# Partial-wave convergence of second-order pair energies, by pair symmetry

## 1. Premises and conventions

I work in atomic units, nonrelativistically, with two electrons in the field of a fixed point charge $Z$:

$$H=H_0+W,\qquad H_0=\sum_{i=1}^{2}\Big(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\Big),\qquad W=\frac1{r_{12}} .$$

The normalised spatial function $\psi_0$ obeys $H_0\psi_0=E_0\psi_0$. It has total orbital angular momentum $L$, parity $\pi$ and spin $S$, and $E_0$ is isolated and nondegenerate among the states of that symmetry. A state has natural parity if $\pi=(-1)^L$ and unnatural parity if $\pi=-(-1)^L$.

First-order perturbation theory gives

$$(H_0-E_0)\psi_1=-(W-E_1)\psi_0,\qquad E_2=\langle W\psi_0|\psi_1\rangle ,$$

with $\langle\psi_0|\psi_1\rangle=0$. Let $P_l$ project electron 1 onto orbital angular momentum $l$. The $P_l$ add up to the identity, so

$$E_2=\sum_l e_l,\qquad e_l=\langle W\psi_0|P_l|\psi_1\rangle .$$

This defines the increment $e_l$ for any $L$; the angular momentum of electron 2 is summed over. I write $\lambda=l+\tfrac12$ and look for the leading behaviour of $e_l$ as $\lambda\to\infty$.

One premise concerns the asymptotics: the short-distance expansions below may be integrated term by term over the position of the pair, including positions close to the nucleus.

The claim is that $e_l$ falls as $\lambda^{-4}$ for natural-parity singlets, $\lambda^{-6}$ for triplets of either parity, and $\lambda^{-8}$ for unnatural-parity singlets, provided that the lowest coalescence order allowed by symmetry is present in $\psi_0$.

## 2. How symmetry fixes the coalescence order

Let $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$. Then

$$H_0=-\nabla_r^2-\tfrac14\nabla_X^2-\frac Z{r_1}-\frac Z{r_2}.$$

Near $\mathbf r=0$ with $\mathbf X\neq0$ the potential in $H_0$ is analytic, hence so is $\psi_0$. Its Taylor series in $\mathbf r$ starts with a homogeneous polynomial $p_m(\mathbf X;\mathbf r)$ of some degree $m$.

In $H_0\psi_0=E_0\psi_0$ the term of lowest degree in $\mathbf r$ is $-\nabla_r^2p_m$, of degree $m-2$. Nothing else has that degree, so $\nabla_r^2p_m=0$: the leading polynomial is harmonic.

Now the symmetry.

- Exchange of the electrons sends $\mathbf r\to-\mathbf r$ at fixed $\mathbf X$. A singlet has a symmetric spatial function, so $m$ is even. A triplet has an antisymmetric one, so $m$ is odd.
- The value at coalescence, $\psi_0(\mathbf X,\mathbf X)$, is a function of one vector with angular momentum $L$. It is therefore proportional to a spherical harmonic $Y_{LM}(\hat{\mathbf X})$ and has parity $(-1)^L$. For unnatural parity it must vanish, which excludes $m=0$.

The lowest allowed orders are:

| pair symmetry | lowest $m$ |
|---|---|
| singlet, natural parity | 0 |
| triplet, either parity | 1 |
| singlet, unnatural parity | 2 |

## 3. The cusp in the first-order function

For a harmonic homogeneous polynomial $h_k$ of degree $k$, Euler's relation $\mathbf r\cdot\nabla h_k=kh_k$ gives

$$\nabla^2(r^s h_k)=s(s+1)r^{s-2}h_k+2s\,r^{s-2}\,\mathbf r\cdot\nabla h_k=s(s+2k+1)\,r^{s-2}h_k. \tag{1}$$

The most singular part of the first-order equation is $-\nabla_r^2u=-p_m/r$. Equation (1) with $s=1$, $k=m$ solves it:

$$u=\frac{r\,p_m}{2(m+1)},\qquad \nabla_r^2u=g,\qquad g=\frac{p_m}{r}. \tag{2}$$

So $\psi_0+\psi_1$ contains $p_m\,[1+r/(2(m+1))]$, with slopes $1/2$, $1/4$ and $1/6$ for $m=0,1,2$.

I still have to show that no stronger nonanalytic term hides in $\psi_1$. After $u$ is subtracted, the remaining nonanalytic sources have the form $r^{-1}$ times polynomials of degree at least $m+1$. Any polynomial is a sum of terms $r^{2j}h_k$. By (1) a source $r^{2j-1}h_k$ is produced by $r^{2j+1}h_k$ with the factor $(2j+1)(2j+2k+2)$, which is never zero. I can therefore remove these sources one degree after another by terms $r$ times a polynomial of degree at least $m+1$. What is left obeys an elliptic equation whose source has as many continuous derivatives as I choose to demand, and elliptic regularity makes the remainder correspondingly smooth. Hence $u$ is the leading nonanalytic term.

## 4. High $l$ probes short distance

For a function $f$ that is smooth in the direction of $\mathbf r_1$, self-adjointness of $\mathbf L_1^2$ gives

$$P_lf=\frac{1}{[l(l+1)]^{n}}\,P_l\,(\mathbf L_1^2)^nf$$

for every $n$. The components of $f$ then fall faster than any power of $\lambda$. I split $W\psi_0$ and $\psi_1$ with a smooth cutoff around $\mathbf r_1=\mathbf r_2$. The parts away from coalescence are smooth in direction, so they drop out of every power law, and so does the smooth part of $\psi_1$. The power law comes from $g$ and $u$.

The projector has the kernel

$$(P_lf)(r_1,\Omega)=\frac{2l+1}{4\pi}\int d\Omega'\,P_l(\cos\gamma)\,f(r_1,\Omega'),$$

where $\gamma$ is the angle between $\Omega$ and $\Omega'$. It leaves $\mathbf r_2$ and $|\mathbf r_1|$ alone. I therefore hold $\mathbf r_2=\mathbf R$ fixed and write $\mathbf r_1=\mathbf R+\mathbf r$ with $\mathbf r=z\mathbf n+\mathbf s$, where $\mathbf n=\mathbf R/R$ and $\mathbf s\perp\mathbf n$. Replacing $\mathbf X$ by $\mathbf R$ in $p_m$ changes terms of degree $m+1$ and higher.

The Mehler–Heine limit $P_l(\cos(x/\lambda))\to J_0(x)$ sets the length scale $r\sim R/\lambda$. On this scale the sphere traced by $\mathbf r_1$ becomes its tangent plane to leading order, with $dS=R^2d\Omega$, and the kernel per unit area becomes

$$\frac{\lambda}{2\pi R^2}J_0(k|\mathbf s-\mathbf s'|)=\frac{\lambda}{4\pi^2R^2}\int_0^{2\pi}d\varphi\;e^{i\mathbf k\cdot(\mathbf s-\mathbf s')},\qquad k=|\mathbf k|=\frac{\lambda}{R}. \tag{3}$$

In words: $P_l$ selects tangential wave vectors of length $\lambda/R$. Each extra power of $r$ in a correction term brings an extra factor $R/\lambda$, so $g$ and $u$ give the leading order.

## 5. The increment in Fourier space

Define $\hat f(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r)$ and let $\mathbf q=\mathbf k+\kappa\mathbf n$. Inserting (3) produces two-dimensional transforms in $\mathbf s$. Parseval's theorem in $z$ turns the remaining $z$ integral into one over $\kappa/2\pi$:

$$e_l\simeq\int d^3R\;\frac{\lambda}{8\pi^3R^2}\int_0^{2\pi}d\varphi\int_{-\infty}^{\infty}d\kappa\;\hat g^*(\mathbf q)\,\hat u(\mathbf q). \tag{4}$$

Here $|\mathbf q|\ge k>0$, so the point $\mathbf q=0$ is never reached. The transforms of the functions $g$ and $u$ are taken with a convergence factor that is removed at the end. Against the transforms with the smooth cutoff they differ by terms that fall faster than any power of $q$, because the difference comes from a function that is smooth everywhere.

From (2), $-q^2\hat u=\hat g$, hence $\hat u=-\hat g/q^2$. For $\hat g$ I start from

$$\int d^3r\,\frac{e^{-i\mathbf q\cdot\mathbf r}}{r}=\lim_{\mu\to0}\frac{4\pi}{q^2+\mu^2}=\frac{4\pi}{q^2}.$$

Each factor $r_j$ acts as $i\,\partial/\partial q_j$. Hobson's theorem, valid for harmonic homogeneous $p_m$, reads $p_m(\nabla_q)f(q^2)=2^mf^{(m)}(q^2)\,p_m(\mathbf q)$. With $f(x)=4\pi/x$,

$$\hat g(\mathbf q)=4\pi(-2i)^m\,m!\;\frac{p_m(\mathbf R;\mathbf q)}{q^{2m+2}}. \tag{5}$$

Now I scale $\kappa=k\tau$, so that $\mathbf q=k(\hat{\mathbf k}+\tau\mathbf n)$ and $q^2=k^2(1+\tau^2)$. Counting powers of $k$ in $|\hat g|^2q^{-2}d\kappa$:

$$2m-(4m+4)-2+1=-(2m+5).$$

With $k=\lambda/R$ and the prefactor $\lambda/R^2$ of (4), the result is

$$\boxed{\,e_l\simeq-\frac{C_m}{\lambda^{2m+4}}\,} \tag{6}$$

$$C_m=\frac{2^{2m+1}(m!)^2}{\pi}\int d^3R\,R^{2m+3}\int_0^{2\pi}d\varphi\int_{-\infty}^{\infty}d\tau\,\frac{|p_m(\mathbf R;\hat{\mathbf k}+\tau\mathbf n)|^2}{(1+\tau^2)^{2m+3}} .$$

The integrand of $C_m$ is nonnegative. It could vanish throughout if $p_m$ vanished at all $\hat{\mathbf k}+\tau\mathbf n$. By homogeneity and continuity $p_m$ would then vanish identically, against its definition. So $C_m>0$, and the power in (6) is the true leading power. With the table of section 2 the exponents are

- $-4$ for natural-parity singlets ($m=0$),
- $-6$ for triplets ($m=1$),
- $-8$ for unnatural-parity singlets ($m=2$).

If the lowest allowed $p_m$ is absent, the lowest $m$ present in $\psi_0$ applies, and the decay is faster.

**Truncation.** The function $x^{-(2m+4)}$ is convex, so its value at the midpoint of $[l,l+1]$ is at most its average over that interval. The leading terms beyond a cutoff $l_{\max}$ therefore obey

$$\sum_{l>l_{\max}}\frac{C_m}{(l+\frac12)^{2m+4}}\le\frac{C_m}{(2m+3)(l_{\max}+1)^{2m+3}} . \tag{7}$$

## 6. Coefficients for the three orders

For $m=0$, $\int d\tau\,(1+\tau^2)^{-3}=3\pi/8$ and

$$C_0=\frac{3\pi}2\int d^3R\,R^3|p_0|^2 .$$

For $m=1$ I write $p_1=\mathbf w(\mathbf R)\cdot\mathbf r$ and split $\mathbf w$ into a part $\mathbf w_t$ perpendicular to $\mathbf n$ and a part $w_n$ along it. The $\varphi$ integral of $|\mathbf w\cdot(\hat{\mathbf k}+\tau\mathbf n)|^2$ is $\pi|\mathbf w_t|^2+2\pi\tau^2|w_n|^2$; the cross term averages out. With

$$\int\frac{d\tau}{(1+\tau^2)^5}=\frac{35\pi}{128},\qquad\int\frac{\tau^2d\tau}{(1+\tau^2)^5}=\frac{5\pi}{128},$$

$$C_1=\int d^3R\,R^5\Big(\frac{35\pi}{16}|\mathbf w_t|^2+\frac{5\pi}{8}|w_n|^2\Big). \tag{8}$$

For $m=2$ I take the form $p_2=(\mathbf w_t\cdot\mathbf s)\,z$, which is harmonic because $\mathbf w_t\perp\mathbf n$. With $\int\tau^2(1+\tau^2)^{-7}d\tau=21\pi/2^{10}$,

$$C_2=\frac{21\pi}8\int d^3R\,R^7|\mathbf w_t|^2 .$$

## 7. A check by Legendre expansion

The planar limit deserves a test that does not use it. I take three unnormalised functions,

$$\phi_0=e^{-(r_1+r_2)/2},\qquad\phi_1=(\mathbf r_1\times\mathbf r_2)_z\,\phi_0,\qquad\phi_2=(r_1-r_2)\,\phi_1 ,$$

whose coalescence orders are $0,1,2$, and compute

$$T_l^{(m)}=\Big\langle\phi_m\Big|\frac1{r_{12}}\,P_l\,\frac{r_{12}}{2(m+1)}\Big|\phi_m\Big\rangle .$$

Sections 4 and 5, applied to $g$ and $u$ built from $\phi_m$, predict $T_l^{(m)}\simeq-C_m\lambda^{-(2m+4)}$. The functions $\phi_m$ need not be eigenfunctions for this comparison, since their leading polynomials are harmonic.

Let $c=\cos\theta_{12}$ and $t=r_</r_>$. The generating function of the Legendre polynomials gives $1/r_{12}=r_>^{-1}\sum_kt^kP_k(c)$. Multiplying by $r_{12}^2=r_>^2(1+t^2-2tc)$ and using the recurrence for $cP_k$ gives

$$r_{12}=r_>\sum_k\Big(\frac{t^{k+2}}{2k+3}-\frac{t^k}{2k-1}\Big)P_k(c).$$

For $m=0$ the $P_k$ term has $l=k$. For $m=1,2$ I need functions with the factor $(\mathbf r_1\times\mathbf r_2)_z$. Acting with $\mathbf L_1=-i\mathbf r_1\times\nabla_1$ on $P_l(c)$ gives $-i(\hat{\mathbf r}_1\times\hat{\mathbf r}_2)P_l'(c)$, and $\mathbf L_1$ does not change $l$. So $(\hat{\mathbf r}_1\times\hat{\mathbf r}_2)_zP_l'(c)$ belongs to $l$. From $(2k+1)P_k=P_{k+1}'-P_{k-1}'$, a series $\sum_kF_kP_k$ has the $P_l'$ coefficient $F_{l-1}/(2l-1)-F_{l+1}/(2l+3)$. For $1/r_{12}$ and $r_{12}$ these are $G_l/r_>$ and $r_>H_l$:

$$G_l=\frac{t^{l-1}}{2l-1}-\frac{t^{l+1}}{2l+3},$$

$$H_l=\frac{1}{2l-1}\Big(\frac{t^{l+1}}{2l+1}-\frac{t^{l-1}}{2l-3}\Big)-\frac1{2l+3}\Big(\frac{t^{l+3}}{2l+5}-\frac{t^{l+1}}{2l+1}\Big).$$

The squared norm of $P_l(c)$ over both directions is $16\pi^2/(2l+1)$. That of $(\hat{\mathbf r}_1\times\hat{\mathbf r}_2)_zP_l'(c)$ is $\frac{16\pi^2}{3}\frac{l(l+1)}{2l+1}$. The $r_>$ integral is a factorial, and the two orderings of $r_1,r_2$ give a factor 2:

$$T_l^{(0)}=\frac{16\pi^2\,5!}{2l+1}\int_0^1\frac{t^{l+2}dt}{(1+t)^6}\Big(\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}\Big),$$

$$T_l^{(1)}=\frac{8\pi^2\,9!}{3}\frac{l(l+1)}{2l+1}\int_0^1\frac{t^4G_lH_l}{(1+t)^{10}}dt,$$

$$T_l^{(2)}=\frac{16\pi^2\,11!}{9}\frac{l(l+1)}{2l+1}\int_0^1\frac{t^4(1-t)^2G_lH_l}{(1+t)^{12}}dt .$$

On the other side, for $m=1,2$ the vector is $\mathbf w_t=e^{-R}\,\mathbf R\times\hat{\mathbf z}$, with $\int d\Omega\,|\mathbf w_t|^2=(8\pi/3)R^2e^{-2R}$. The coefficients of section 6 become

$$C_0=\frac{6\pi^2\,5!}{2^6},\qquad C_1=\frac{35\pi^2\,9!}{6\cdot2^{10}},\qquad C_2=\frac{7\pi^2\,11!}{2^{12}}.$$

The ratio $-\lambda^{2m+4}T_l^{(m)}/C_m$ should tend to 1:

| $l$ | $m=0$ | $m=1$ | $m=2$ |
|---|---|---|---|
| 10 | 1.0058 | 1.0473 | 1.0123 |
| 20 | 1.0015 | 1.0120 | 1.0028 |
| 40 | 1.0004 | 1.0031 | 1.0007 |

The deviation from 1 shrinks down each column, which supports the three powers and their coefficients together.

The lines steepen with each step in $m$, so the three coalescence orders separate more and more as $\lambda$ grows. They show the predicted powers $\lambda^{-(2m+4)}$, and the points show $-T_l^{(m)}/C_m$ from the Legendre expansion of the test functions $\phi_m$ at several integer $l$.

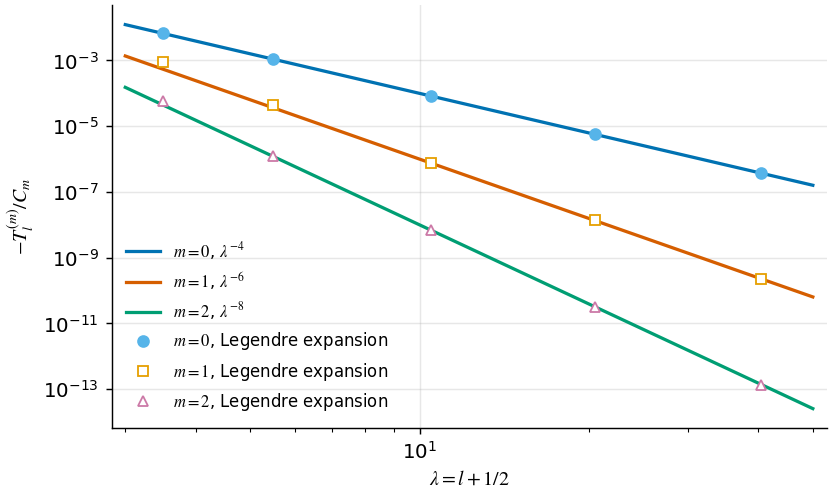

## 8. Illustration: the $2p^2\;{}^3P$ state of H$^-$

Here $Z=1$, $L=1$, and the parity is even, so this is a triplet of unnatural parity. Even parity requires $l_1+l_2$ even, and $L=1$ requires $|l_1-l_2|\le1$. Together they give $l_1=l_2=l\ge1$, so $l$ labels both electrons.

No $s$ orbital enters this sector. Its lowest zeroth-order energy is that of two $n=2$ electrons, $E_0=-Z^2/4$, below the threshold $-Z^2/8$ of its continuum. Two $2p$ electrons form one ${}^3P$ term, so the premises on $E_0$ hold.

For the component $M=0$,

$$\psi_0=N\,(\mathbf r_1\times\mathbf r_2)_z\,e^{-Z(r_1+r_2)/2}.$$

The directional average of $(\hat{\mathbf r}_1\times\hat{\mathbf r}_2)_z^2$ is $\frac13\cdot\frac23=\frac29$, and each radial integral is $4!/Z^5$. Normalisation gives

$$N^{-2}=16\pi^2\cdot\frac29\Big(\frac{4!}{Z^5}\Big)^2=\frac{2^{11}\pi^2}{Z^{10}} .$$

Setting $\mathbf r_2=\mathbf R$ and $\mathbf r_1=\mathbf R+\mathbf r$, I find $\mathbf r_1\times\mathbf r_2=\mathbf r\times\mathbf R$, so $p_1=\mathbf w\cdot\mathbf r$ with

$$\mathbf w=N e^{-ZR}\,\mathbf R\times\hat{\mathbf z},\qquad w_n=0 .$$

Equation (8) then yields

$$C_1=\frac{35\pi}{16}\,N^2\,\frac{8\pi}3\int_0^\infty R^9e^{-2ZR}dR=\frac{35\cdot9!}{6\cdot2^{21}} .$$

The powers of $Z$ cancel. Numerically $C_1$ = 1.0094 hartree, and

$$e_l\simeq-C_1\,(l+\tfrac12)^{-6}.$$

At $l$ = 10 the leading term has the magnitude 7.53 × 10⁻⁷ hartree, or 0.0205 meV. By (7), the leading terms above this $l$ add up to at most 1.25 × 10⁻⁶ hartree.

To bring the bound (7) below a chosen 10⁻⁶ hartree, I need

$$l_{\max}+1\ge\Big(\frac{C_1}{5\,\epsilon}\Big)^{1/5},$$

where $\epsilon$ is the chosen bound in hartree. The smallest such integer is $l_{\max}$ = 11. These values refer to the leading asymptotic term of the second-order energy.